# Worked problem: metal loss while an amine stripper is rinsed off

In the model of this page an amine makes hydroxide by taking a proton from water. The dry stripper lacks the water and the final rinse lacks the amine, so the hydroxide concentration passes through a maximum in between. We calculate how much metal this alkaline spike removes.

## Problem

A wafer with a blanket aluminum–silicon film lies in a chamber full of diglycolamine stripper after resist removal. From time $t=0$ pure water flows in at the rate $Q$, and the mixture overflows at the same rate. Use these premises:

1. The liquid has constant volume $V$ and is well mixed up to the metal surface. Volumes add, and the temperature is constant.
2. The stripper is water-free amine, B. Its volume fraction is $x$, with $x=1$ at $t=0$.
3. The equilibrium $\mathrm{B+H_2O\rightleftharpoons BH^++OH^-}$ is established at each instant. Its dimensionless constant $K=[\mathrm{BH^+}][\mathrm{OH^-}]/([\mathrm B][\mathrm{H_2O}])$ contains the water concentration explicitly and does not depend on composition.
4. No other reaction changes the ion concentrations: the model omits the self-ionization of water and the hydroxide consumed by corrosion.
5. The film is homogeneous and recedes at the rate $R=R_{\rm ref}\,h/h_{\rm ref}$, where $h=[\mathrm{OH^-}]$. This law holds without an induction time and does not depend on the flow.

The chemical parameters are assumed round values, so the results belong to the model and are not measured properties of diglycolamine or of the alloy.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Liquid volume | $V$ | 2000 cm³ | given |
| Water flow | $Q$ | 50 cm³/s | given |
| Film thickness | $d_0$ | 300 nm | given |
| Allowed loss | $d_{\rm b}$ | 3 nm | given |
| Molar concentration of pure amine | $c_B$ | 10000 mol/m³ | assumed |
| Molar concentration of pure water | $c_W$ | 55000 mol/m³ | assumed |
| Equilibrium constant | $K$ | 5 × 10⁻⁷ | assumed |
| Reference corrosion rate | $R_{\rm ref}$ | 0.1 nm/s | assumed |
| Reference hydroxide concentration | $h_{\rm ref}$ | 10 mol/m³ | assumed |

Treat the ionization as weak in parts (a) to (d).

- **(a)** Find the time of the spike, its hydroxide concentration and the peak corrosion rate $R_{\max}$.
- **(b)** Find the total metal loss.
- **(c)** What share of the loss occurs before the peak, and when is 99% of it complete?
- **(d)** Meet the allowed loss, first by changing the water flow and then by inserting a solvent rinse at the original flow. Assume that the solvent is dry, inert and miscible, and that it leaves $K$ and the rate law unchanged.
- **(e)** Find the error caused by treating the ionization as weak.

## Solution

### (a) The spike

Amine leaves with the overflow and none enters, so $V\,dx/dt=-Qx$ and

$$x(t)=e^{-t/\tau},\qquad \tau=\frac VQ. \tag{1}$$

Here $\tau$ = 2000 cm³ / (50 cm³/s) = 40 s.

Before ionization the amine and water concentrations are $a=c_Bx$ and $w=c_W(1-x)$. Charge neutrality requires $[\mathrm{BH^+}]=h$, and each ion pair uses one molecule of each reactant. The equilibrium condition is therefore

$$h^2=K(a-h)(w-h). \tag{2}$$

Weak ionization means $h\ll a$ and $h\ll w$, which reduces (2) to

$$h=\sqrt{Kaw}=\sqrt{Kc_Bc_W}\,\sqrt{x(1-x)}. \tag{3}$$

The product $x(1-x)$ has its maximum, 1/4, at $x=1/2$. By (1) the peak comes at $t_{\rm p}=\tau\ln2$ = 27.7 s. Its height is $h_{\max}=\tfrac12\sqrt{Kc_Bc_W}$, or

$h_{\max}$ = ½ √(5 × 10⁻⁷ × 10000 mol/m³ × 55000 mol/m³) = 8.29 mol/m³.

The rate law then gives

$R_{\max}$ = (0.1 nm/s) × (8.29 mol/m³) / (10 mol/m³) = **0.0829 nm/s**.

Since $R$ is proportional to $h$, the rate at any composition is

$$R=2R_{\max}\sqrt{x(1-x)}. \tag{4}$$

### (b) Total loss

The thickness lost by time $t$ is $d(t)=\int_0^t R\,dt'$. Equation (1) gives $dt'=-\tau\,dx'/x'$, so

$$d=2\tau R_{\max}\int_x^1\sqrt{\frac{1-x'}{x'}}\,dx'.$$

Substitute $x'=\cos^2\theta$. The square root becomes $\tan\theta$ and $dx'=-2\sin\theta\cos\theta\,d\theta$. The integral becomes that of $2\sin^2\theta$ from $0$ to $\arccos\sqrt x$, with antiderivative $\theta-\sin\theta\cos\theta$. Hence

$$d=2\tau R_{\max}\left[\arccos\sqrt x-\sqrt{x(1-x)}\right]. \tag{5}$$

For a complete rinse $x\to0$ and the bracket tends to $\pi/2$:

$$\boxed{d_\infty=\pi\,\tau R_{\max}} \tag{6}$$

The film loses as much as it would at the peak rate in a time $\pi\tau$. With the data,

$d_\infty$ = π × 40 s × 0.0829 nm/s = **10.4 nm**.

This is 3.47% of the film and 3.47 times the allowed loss.

### (c) When the metal is lost

At $x=1/2$ the bracket in (5) equals $\pi/4-1/2$. The share lost before the peak is thus $1/2-1/\pi$, or **18.2%**, and most of the loss comes afterwards. Equations (1), (4) and (5) give the course of the rinse:

| Time | $t$ (s) | $x$ | $R/R_{\max}$ | $d$ (nm) |
|---|---|---|---|---|
| $\tau\ln2$ | 27.7 | 1/2 | 1 | 1.89 |
| $2\tau$ | 80 | 0.135 | 0.684 | 5.65 |
| $4\tau$ | 160 | 0.0183 | 0.268 | 8.63 |
| $8\tau$ | 320 | 3.35 × 10⁻⁴ | 0.0366 | 10.2 |

The share still to be lost is

$$f=1-\frac{d}{d_\infty}=\frac2\pi\left[\arcsin\sqrt x+\sqrt{x(1-x)}\right]. \tag{7}$$

As $x\to0$, $f$ approaches $(4/\pi)\sqrt x=(4/\pi)e^{-t/2\tau}$. The remaining loss therefore decays with the time constant $2\tau$, twice that of the amine. When the amine is down to 1% by volume, 12.7% of the loss is still to come.

Solving (7) numerically for $f$ = 0.01 gives $x$ = 6.17 × 10⁻⁵. By (1) this is reached at $t$ = 9.69 $\tau$ = **388 s**.

### (d) Meeting the allowed loss

**Faster flow.** The peak rate does not contain $Q$, so (6) reads $d_\infty=\pi VR_{\max}/Q$. The smallest flow that meets the limit is $Q_{\rm b}=\pi VR_{\max}/d_{\rm b}$:

$Q_{\rm b}$ = π × 2000 cm³ × (0.0829 nm/s) / (3 nm) = **174 cm³/s**.

The water needed to reach a chosen $x$ is $Qt=V\ln(1/x)$, which is the same at either flow.

**Solvent rinse.** Let the solvent flow at the rate $Q$ for a time $t_{\rm s}$. During this step $w=0$, so no hydroxide forms, and the amine fraction falls to $x_0=e^{-t_{\rm s}/\tau}$.

Restart the clock when the water is turned on. The amine fraction is now $x_0e^{-t/\tau}$. The water fraction $\phi$ obeys $V\,d\phi/dt=Q(1-\phi)$ with $\phi(0)=0$, so $\phi=1-e^{-t/\tau}$ as before. In $h=\sqrt{Kaw}$ the factor $a$ is multiplied by $x_0$ at each instant while $w$ is unchanged. The total loss becomes

$$d_{\rm s}=\sqrt{x_0}\;d_\infty=\pi\tau R_{\max}\,e^{-t_{\rm s}/2\tau}. \tag{8}$$

Setting $d_{\rm s}=d_{\rm b}$ requires $x_0=(d_{\rm b}/d_\infty)^2$ = 0.0829, and

$t_{\rm s}$ = 2 × 40 s × ln(10.4 nm / 3 nm) = **99.6 s**.

This step uses $Qt_{\rm s}$ = 4980 cm³ of solvent.

The corrosion rate $R$ is plotted against the time since the water is turned on, for the original rinse and the two remedies, all with $V$ = 2000 cm³. Raising the flow from 50 to 174 cm³/s narrows the spike without changing its height, whereas the solvent rinse keeps its width and multiplies its height by $\sqrt{x_0}$ = 0.288. The area under each complete curve is the metal loss, which either remedy reduces from 10.4 nm to 3 nm.

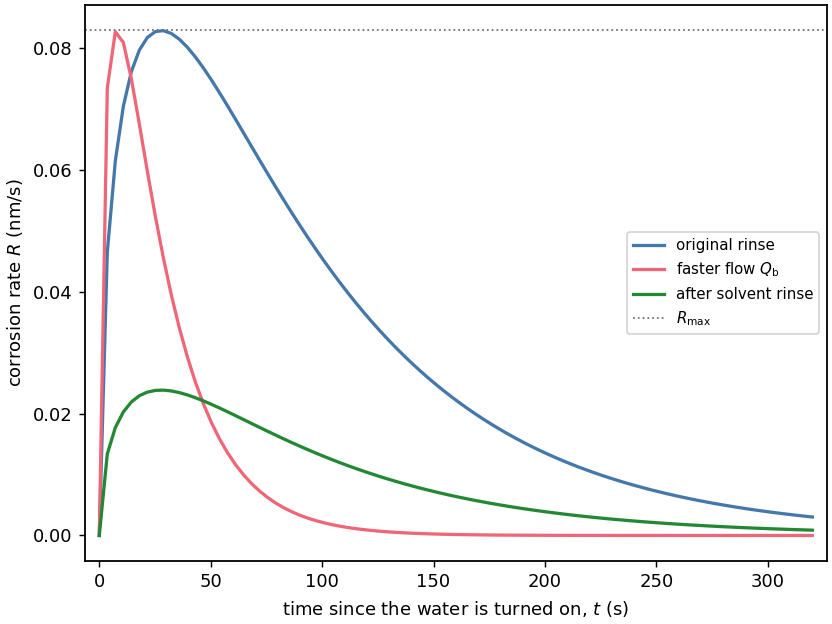

### (e) Check of weak ionization

At the peak, (3) ionizes 0.17% of the amine and 0.030% of the water. However, (3) makes $h/w$ diverge as $x\to1$ and $h/a$ diverge as $x\to0$, so the check has to cover the whole rinse.

Expanding (2) gives $(1-K)h^2+K(a+w)h-Kaw=0$. The root that lies between zero and the smaller of $a$ and $w$ is

$$h=\frac{2Kaw}{K(a+w)+\sqrt{K^2(a-w)^2+4Kaw}}. \tag{9}$$

Inserting (9) into the rate law and integrating numerically over the original rinse gives 10.34 nm, against 10.42 nm from (6). The loss is lower by **0.74%**.

The sign follows from (2): for $0<h<\min(a,w)$ its right side is smaller than $Kaw$, so $h<\sqrt{Kaw}$. Under premises 1 to 5, equations (6) and (8) are therefore upper bounds on the loss, and both remedies of part (d) keep it within 3 nm.